The 2n+1 formula for the dynamic first hyperpolarisability

The first hyperpolarisability β measures the part of a molecule's dipole moment that is quadratic in an applied electric field. Its definition contains the second-order change of the electron density. In time-dependent Kohn–Sham theory that change can be eliminated, so that β follows from first-order orbitals. Since β couples three field components, two that drive and one that probes the dipole, a third-order quantity is then obtained from first-order orbitals: the case n = 1 of the name "2n+1".

1. Premises

Atomic units are used: ħ, the electron mass, the elementary charge e and 4πε₀ equal 1, so a frequency is also a photon energy. The electron has charge −1. Five premises are made.

(a) The system is finite and nonrelativistic, and its nuclei are fixed. Its closed-shell ground state has density n₀ and orthonormal occupied spin orbitals φᵢ, with h₀φᵢ = εᵢφᵢ. The self-consistent Kohn–Sham Hamiltonian h₀ is the kinetic energy plus a real local potential. A gap separates the occupied levels from the empty ones. The indexes i and j run over occupied spin orbitals, and scalar products and densities include the sum over spin.

(b) The electric field F(t) is uniform over the system. It adds r·F(t) to the potential energy of an electron.

(c) Exchange and correlation (xc) are adiabatic. The xc potential at time t is the functional derivative of a ground-state energy E_xc[n], taken at the density of that instant. This functional is three times differentiable.

(d) The response is a steady state that can be expanded in powers of the field. It contains the driving frequencies and their sums, with no free oscillation. The orbitals and their corrections decay fast enough for the integrals and traces below to exist.

(e) There is no resonance. The two driving frequencies and their sum are smaller in magnitude than the gap, and at each of them the first-order equations of section 4 have a unique solution.

Premise (c) defines two kernels, both evaluated at n₀:

f(r,r′) = 1/|r − r′| + δ²E_xc/δn(r)δn(r′),
g_xc(r,r′,r″) = δ³E_xc/δn(r)δn(r′)δn(r″).   (1)

They are real, independent of frequency and symmetric in their arguments. The Hartree energy is quadratic in the density, so it contributes to f and has no third derivative. We write f n for the potential ∫ f(r,r′) n(r′) dr′. Likewise g_xc with two densities is a potential, and ∫ g_xc with three densities is the integral over all three positions.

2. Definition of β

Let a, b and c be Cartesian directions. The field is

F_b(t) = Σ_ω F_b(ω) exp(−iωt),   (2)

where the sum includes both signs of each frequency and F_b(−ω) = F_b(ω)*. Any quantity X that depends on the field is expanded as

X(t) = X₀ + Σ Xᵇ(ω) F_b(ω) exp(−iωt) + ½ Σ Xᵇᶜ(ω,ω′) F_b(ω) F_c(ω′) exp(−i(ω+ω′)t) + …   (3)

The sums run over directions and frequencies, and Xᵇᶜ is symmetric under exchange of the pairs (b,ω) and (c,ω′). If X(t) is Hermitian, then Xᵇ(ω)† = Xᵇ(−ω). Multiplying two such series gives the product rules

(XY)ᵇ = X₀Yᵇ + XᵇY₀,
(XY)ᵇᶜ = X₀Yᵇᶜ + XᵇᶜY₀ + XᵇYᶜ + XᶜYᵇ.   (4)

The dipole moment μ_a is a fixed nuclear part minus ∫ r_a n dr. The hyperpolarisability is its second-order coefficient:

β_abc(ω₁;ω₂,ω₃) = −∫ r_a nᵇᶜ(ω₂,ω₃) dr,   with ω₁ + ω₂ + ω₃ = 0.   (5)

Fields at ω₂ and ω₃ thus produce a dipole at the frequency −ω₁. For a static field along one axis this convention reads μ = μ₀ + αF + ½βF² + …, where α is the polarisability. From here on, where no frequency is written, the label a carries ω₁, b carries ω₂ and c carries ω₃.

3. The density operator and its blocks

The time-dependent orbitals ψᵢ obey i ∂ψᵢ/∂t = hψᵢ with

h(t) = h₀ + r·F(t) + v_Hxc[n(t)] − v_Hxc[n₀],

where v_Hxc is the sum of the Hartree and xc potentials. Because h is Hermitian, the orbitals stay orthonormal. The density operator P = Σᵢ |ψᵢ⟩⟨ψᵢ| therefore satisfies

i ∂P/∂t = [h,P],   P² = P,   (6)

with [X,Y] = XY − YX. For any local potential w, and order by order in the field,

Tr(wP) = ∫ w n dr.   (7)

A density change δn alters v_Hxc by f δn + ½ g_xc δn δn + …. With (4), the first- and second-order coefficients of h are the potentials

vₛᵇ = r_b + f nᵇ,   (8)

vₛᵇᶜ = f nᵇᶜ + g_xc nᵇnᶜ.   (9)

In (9) the two equal cross terms of the product rule have cancelled the factor ½. The external potential is linear in the field and so is absent from (9).

Let P₀ = Σᵢ |φᵢ⟩⟨φᵢ| project on the occupied space and Q = 1 − P₀ on the empty space. Every operator splits into a diagonal and an off-diagonal part:

X_diag = P₀XP₀ + QXQ,   X_off = QXP₀ + P₀XQ.

Define the sign operator J = Q − P₀. From P₀Q = 0 four rules follow.

• J² = 1, and J commutes with h₀.
• J commutes with a diagonal operator and anticommutes with an off-diagonal one.
• The product of two off-diagonal operators is diagonal.
• The product of a diagonal and an off-diagonal operator has zero trace.

Writing out the blocks also gives

[X,P₀] = QXP₀ − P₀XQ = J X_off.   (10)

4. First order

By (4), the first-order part of the equation of motion in (6) is

ω Pᵇ(ω) = [h₀,Pᵇ(ω)] + [vₛᵇ(ω),P₀].   (11)

The first-order part of P² = P is Pᵇ = P₀Pᵇ + PᵇP₀. Multiplying on both sides by P₀ gives P₀PᵇP₀ = 2P₀PᵇP₀, so this block vanishes. Multiplying on both sides by Q gives QPᵇQ = 0. Hence Pᵇ is off-diagonal.

Define the first-order orbitals by φᵢᵇ(ω) = Pᵇ(ω)φᵢ. They lie in the empty space, so they are orthogonal to every occupied orbital. They make up the block QPᵇ(ω)P₀. The other block, P₀Pᵇ(ω)Q, is the adjoint of QPᵇ(−ω)P₀. Therefore

Pᵇ(ω) = Σᵢ ( |φᵢᵇ(ω)⟩⟨φᵢ| + |φᵢ⟩⟨φᵢᵇ(−ω)| ).   (12)

Apply (11) to φᵢ and project with Q. Doing the same at −ω gives the pair of Sternheimer equations

(h₀ − εᵢ ∓ ω) φᵢᵇ(±ω) = −Q vₛᵇ(±ω) φᵢ.   (13)

By premise (e) the operator on the left is positive on the empty space and can be inverted there. The density belonging to (12) is

nᵇ(ω) = Σᵢ ( φᵢ* φᵢᵇ(ω) + φᵢᵇ(−ω)* φᵢ ).   (14)

Equations (8), (13) and (14) form a closed linear problem. The orbitals at +ω and −ω are coupled through the density and are found together.

5. Second order

By (4), the second-order part of the equation of motion is

(ω₂ + ω₃) Pᵇᶜ = [h₀,Pᵇᶜ] + [vₛᵇ,Pᶜ] + [vₛᶜ,Pᵇ] + [vₛᵇᶜ,P₀].   (15)

The second-order part of P² = P is

Pᵇᶜ = P₀Pᵇᶜ + PᵇᶜP₀ + S,   with S = PᵇPᶜ + PᶜPᵇ.

The operator S is diagonal, because its factors are off-diagonal. Multiplying on both sides by P₀ gives P₀PᵇᶜP₀ = −P₀SP₀, and multiplying on both sides by Q gives QPᵇᶜQ = QSQ. The diagonal part of Pᵇᶜ, which we call Dᵇᶜ, is thus

Dᵇᶜ = J (PᵇPᶜ + PᶜPᵇ).   (16)

It is fixed by first-order quantities. No division by ω₂ + ω₃ was made, so (16) also holds when that sum is zero. The remaining unknown is the off-diagonal part of Pᵇᶜ.

6. Eliminating the second-order response

Step 1: replace the dipole operator by a screened potential. Consider the first-order problem for direction a at frequency ω₁. It is an auxiliary problem, and no field need be applied at that frequency. Equation (8) gives r_a = vₛᵃ − f nᵃ. Inserting this in (5) and using (7),

−β_abc = Tr(vₛᵃPᵇᶜ) − ∫ nᵇᶜ f nᵃ dr.

Split the trace into its diagonal and off-diagonal contributions and use (16):

−β_abc = Tr(vₛᵃDᵇᶜ) + Tr((vₛᵃ)_off Pᵇᶜ) − ∫ nᵇᶜ f nᵃ dr.   (17)

The second and third terms still contain the second-order response.

Step 2: express the off-diagonal potential through the first-order solution. By (10), equation (11) for the label a reads ω₁Pᵃ = [h₀,Pᵃ] + J (vₛᵃ)_off. Multiply from the left by J and define Aᵃ = JPᵃ. Since J² = 1 and J commutes with h₀,

(vₛᵃ)_off = ω₁Aᵃ − [h₀,Aᵃ].   (18)

Step 3: move the commutator onto Pᵇᶜ. The cyclic property of the trace gives Tr([h₀,Aᵃ]Pᵇᶜ) = −Tr(Aᵃ[h₀,Pᵇᶜ]). Hence

Tr((vₛᵃ)_off Pᵇᶜ) = Tr( Aᵃ (ω₁Pᵇᶜ + [h₀,Pᵇᶜ]) ).

Now ω₁ = −(ω₂ + ω₃), so the inner bracket is the combination that appears in (15). Replacing it by the source terms of that equation gives

Tr((vₛᵃ)_off Pᵇᶜ) = −Tr(Aᵃ[vₛᵇ,Pᶜ]) − Tr(Aᵃ[vₛᶜ,Pᵇ]) − Tr(Aᵃ[vₛᵇᶜ,P₀]).   (19)

Step 4: evaluate the first two terms of (19). By the cyclic property, the first equals Tr(vₛᵇ[Aᵃ,Pᶜ]). Because J anticommutes with Pᶜ,

[Aᵃ,Pᶜ] = JPᵃPᶜ − PᶜJPᵃ = J (PᵃPᶜ + PᶜPᵃ) = Dᵃᶜ.

The first term is therefore Tr(vₛᵇDᵃᶜ). Exchanging b and c shows that the second is Tr(vₛᶜDᵃᵇ).

Step 5: evaluate the last term of (19). Use (10) and JPᵃJ = −Pᵃ:

−Tr(Aᵃ[vₛᵇᶜ,P₀]) = −Tr(JPᵃJ (vₛᵇᶜ)_off) = Tr(Pᵃvₛᵇᶜ).

The label "off" could be dropped because Pᵃ is off-diagonal and gives zero trace with the diagonal part. With (7) and (9),

Tr(Pᵃvₛᵇᶜ) = ∫ nᵃ f nᵇᶜ dr + ∫ g_xc nᵃnᵇnᶜ.

Step 6: collect the terms. The kernel f is symmetric, so ∫ nᵃ f nᵇᶜ dr cancels the last term of (17). With that cancellation the second-order density drops out:

−β_abc = Tr(vₛᵃDᵇᶜ) + Tr(vₛᵇDᵃᶜ) + Tr(vₛᶜDᵃᵇ) + ∫ g_xc nᵃnᵇnᶜ.   (20)

7. The formula in terms of orbitals

Each D contains two products. The three traces in (20) are therefore the sum of Tr(vₛᵇJPᶜPᵃ) over the six permutations of the pairs (a,ω₁), (b,ω₂), (c,ω₃). Insert (12) and use the orthogonality of first-order and occupied orbitals:

PᶜPᵃ = Σᵢ |φᵢᶜ(ω₃)⟩⟨φᵢᵃ(−ω₁)| + Σᵢⱼ |φᵢ⟩⟨φᵢᶜ(−ω₃)|φⱼᵃ(ω₁)⟩⟨φⱼ|.

The first sum acts in the empty space, where J = +1. The second acts in the occupied space, where J = −1. Thus

Tr(vₛᵇJPᶜPᵃ) = Σᵢ ⟨φᵢᵃ(−ω₁)|vₛᵇ|φᵢᶜ(ω₃)⟩ − Σᵢⱼ ⟨φⱼ|vₛᵇ|φᵢ⟩⟨φᵢᶜ(−ω₃)|φⱼᵃ(ω₁)⟩.

All permutations are summed, so the pairs (a,ω₁) and (c,ω₃) may be exchanged in the last term without changing the total. Define

T_abc(ω₁,ω₂,ω₃) = Σᵢ ⟨φᵢᵃ(−ω₁)|vₛᵇ(ω₂)|φᵢᶜ(ω₃)⟩ − Σᵢⱼ ⟨φⱼ|vₛᵇ(ω₂)|φᵢ⟩⟨φᵢᵃ(−ω₁)|φⱼᶜ(ω₃)⟩.   (21)

Under premises (a) to (e), and with ω₁ + ω₂ + ω₃ = 0, the result is

β_abc(ω₁;ω₂,ω₃) = −[ Σ_perm T_abc(ω₁,ω₂,ω₃) + ∫ g_xc nᵃ(ω₁) nᵇ(ω₂) nᶜ(ω₃) ].   (22)

This is the 2n+1 formula. In the six permutations each direction moves together with its frequency. The orbital in the bra is taken at minus the frequency of its label. The g_xc term stands outside the permutation sum and is counted once.

Besides the ground state, (22) needs only the first-order orbitals at ±ω₁, ±ω₂ and ±ω₃, since these also give the densities and potentials through (14) and (8). One tensor component therefore takes at most three solutions of the linear problem.

The right side of (22) is unchanged by any permutation of the three pairs, although the definition (5) singles out the first. In particular,

β_abc(0;ω,−ω) = β_cba(−ω;ω,0).

The left side describes optical rectification, the static dipole induced by light. The right side describes the linear electro-optic effect, the change of the polarisability at ω per unit static field. One calculation gives both.

8. Optical rectification

Take a field F₀ cos ωt along z, so that F_z(ω) = F_z(−ω) = F₀/2. In (3) the frequency pairs (ω,−ω) and (−ω,ω) both give a constant term. Together they shift the mean dipole by

Δμ_z = ½ · 2 · β_zzz(0;ω,−ω) (F₀/2)² = ¼ β_zzz(0;ω,−ω) F₀².   (23)

Since h₀ is real, the φᵢ can be chosen real. The linear equations for φᵢᶻ(ω) and φᵢᶻ(−ω)* then have real coefficients, and their unique solution is real. By (14) and (8), nᶻ and vₛᶻ are even in ω.

Drop the indexes zzz. Exchanging bra and ket in (21) now gives T(ω₁,ω₂,ω₃) = T(−ω₃,−ω₂,−ω₁). Four of the six permutations of (0,ω,−ω) form two equal pairs, and (22) becomes

β(0;ω,−ω) = −[ T(−ω,0,ω) + T(ω,0,−ω) + 2T(0,−ω,ω) + 2T(0,ω,−ω) + ∫ g_xc nᶻ(0) nᶻ(ω) nᶻ(ω) ].   (24)

Rectification thus takes one static solution and one solution at ±ω.

9. Illustration: rectification in a model chloride monomer

The system is a two-site model of a polar diatomic chloride MCl, the class of the NaCl monomer and of the process gas HCl. Its parameters are assumed, so the results are those of the model.

Two electrons of opposite spin share one spatial orbital. It is built from two orthonormal site functions, M at z = d/2 and Cl at z = −d/2, and each site has a fixed core charge +1. In the basis (M, Cl), with Pauli matrices σ_x and σ_z, the position operator is (d/2)σ_z. The site occupations are n_M = 1 + m/2 and n_Cl = 1 − m/2. The imbalance m is the expectation value of σ_z summed over both electrons, and the dipole is μ_z = −md/2.

The model's interaction energy is a Hartree term plus a local xc term:

E_Hxc(m) = U m²/8 − C ( n_M^(4/3) + n_Cl^(4/3) ).

Its potential is σ_z dE_Hxc/dm. The derivation of (22) used operator algebra and the symmetry of the kernels, so it carries over with sums over sites in place of integrals. The kernels reduce to the second and third derivatives of E_Hxc at the ground-state occupations:

K = U/4 − (C/9) ( n_M^(−2/3) + n_Cl^(−2/3) ),
G = (C/27) ( n_M^(−5/3) − n_Cl^(−5/3) ).

The potential f nᶻ becomes K mᶻσ_z, and the last term in the bracket of (24) becomes G mᶻ(0) mᶻ(ω)².

Ground state. The site energies are chosen so that the self-consistent Hamiltonian is h₀ = Δσ_z − τσ_x. Its gap is W = 2√(Δ² + τ²). With cos θ = 2Δ/W and sin θ = 2τ/W, the occupied and empty orbitals are

φ = (sin(θ/2), cos(θ/2)),   χ = (cos(θ/2), −sin(θ/2)).

Their matrix elements are ⟨φ|σ_z|φ⟩ = −cos θ, ⟨χ|σ_z|χ⟩ = cos θ and ⟨χ|σ_z|φ⟩ = sin θ. The ground state has m = −2 cos θ and the permanent dipole μ₀ = d cos θ.

First order. Write vₛᶻ(ω) = u(ω)σ_z and φᶻ(ω) = p(ω)χ. Equations (13), (14) and (8) become

p(±ω) = −u(ω) sin θ/(W ∓ ω),
mᶻ(ω) = 2 sin θ ( p(ω) + p(−ω) ),
u(ω) = d/2 + K mᶻ(ω).

The factor 2 in the second line counts the spins. With Ω² = W² + 4KW sin²θ, the solution is

u(ω) = (d/2)(W² − ω²)/(Ω² − ω²),
mᶻ(ω) = −2dW sin²θ/(Ω² − ω²).

The pole Ω is the excitation energy of the model.

Hyperpolarisability. For each spin, the first sum in (21) supplies a factor cos θ. The second supplies −cos θ and is subtracted. For both spins together,

T(ω₁,ω₂,ω₃) = 4 cos θ · p(−ω₁) u(ω₂) p(ω₃).

The four T terms in (24) share the factor 4 cos θ sin²θ u(0) u(ω)², and their denominators combine as

1/(W − ω)² + 1/(W + ω)² + (2/W)( 1/(W − ω) + 1/(W + ω) ) = 2(3W² − ω²)/(W² − ω²)².

Inserting u and mᶻ gives

β(0;ω,−ω) = −d³W² sin²θ [ (3W² − ω²) cos θ − 8GW sin⁴θ ] / [ Ω² (Ω² − ω²)² ].   (25)

Numbers. Assume d = 2 Å, Δ = 2 eV, τ = 1.5 eV, U = 8 eV and C = 2 eV. Then W = 5 eV, n_M = 0.200 and n_Cl = 1.80. The kernels are K = 1.20 eV and G = 1.06 eV, and the excitation energy is Ω = 5.80 eV.

Light of wavelength 1550 nm has the photon energy 0.800 eV. This lies below both W and Ω, so premise (e) is met. The first-order solution, in atomic units, is:

At frequency 0: u = 1.40, p = −4.59, mᶻ = −11.0
At frequency +ω: u = 1.39, p = −5.42, mᶻ = −11.2
At frequency −ω: u = 1.39, p = −3.93, mᶻ = −11.2

The contributions to β in (24), in atomic units and with the overall minus sign included, are:

−T(−ω,0,ω) = -132.1
−T(ω,0,−ω) = -69.3
−2T(0,−ω,ω) = -222.0
−2T(0,ω,−ω) = -160.8
−G mᶻ(0) mᶻ(ω)² = 53.7

Their sum, which equals (25), is β(0;ω,−ω) = -530.5 atomic units, or −1.70 × 10⁻⁵⁰ C m³/V². The G term opposes the orbital terms, and leaving it out would raise the magnitude of β by 10 percent.

At ω = 0, equation (25) gives −515 atomic units. Solving the model's nonlinear self-consistency condition in small static fields and taking the second difference of the dipole gives −515 atomic units, which confirms the static value without the first-order orbitals.

How much do the two kernels matter as the photon energy rises toward the gap W = 5 eV? The figure shows −β(0;ω,−ω) from (25) for the same ground state with both kernels, with G = 0, and with K = G = 0. The G term lowers the magnitude modestly throughout, whereas the screening by K lowers it much more, and increasingly so at high frequency, because it moves the pole from W up to Ω = 5.80 eV.

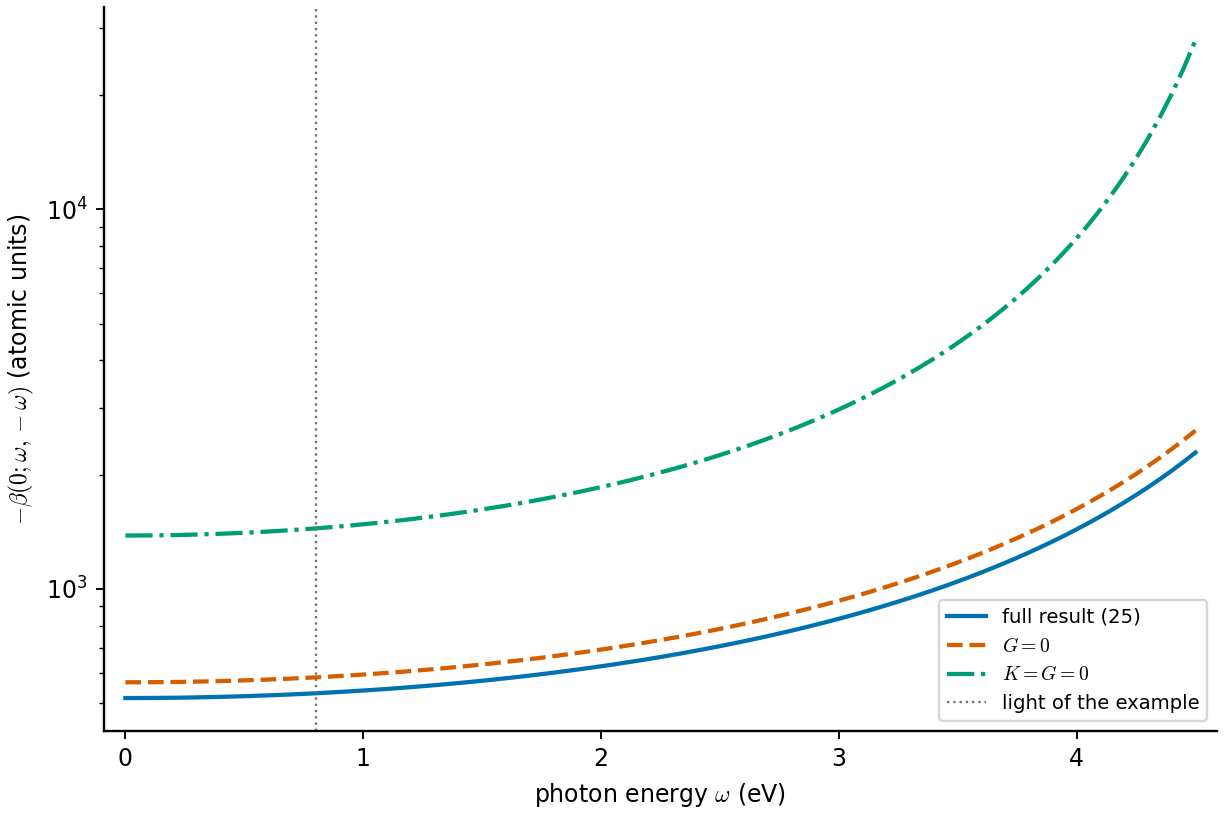

For a field amplitude F₀ = 0.1 V/nm, equation (23) gives the rectified dipole Δμ_z = −4.25 × 10⁻³⁵ C m, against a permanent dipole of 2.56 × 10⁻²⁹ C m. The two have opposite signs. Averaged over a cycle, the light moves 1.33 × 10⁻⁶ of an electron from the Cl site to the M site and so reduces the dipole of the model molecule.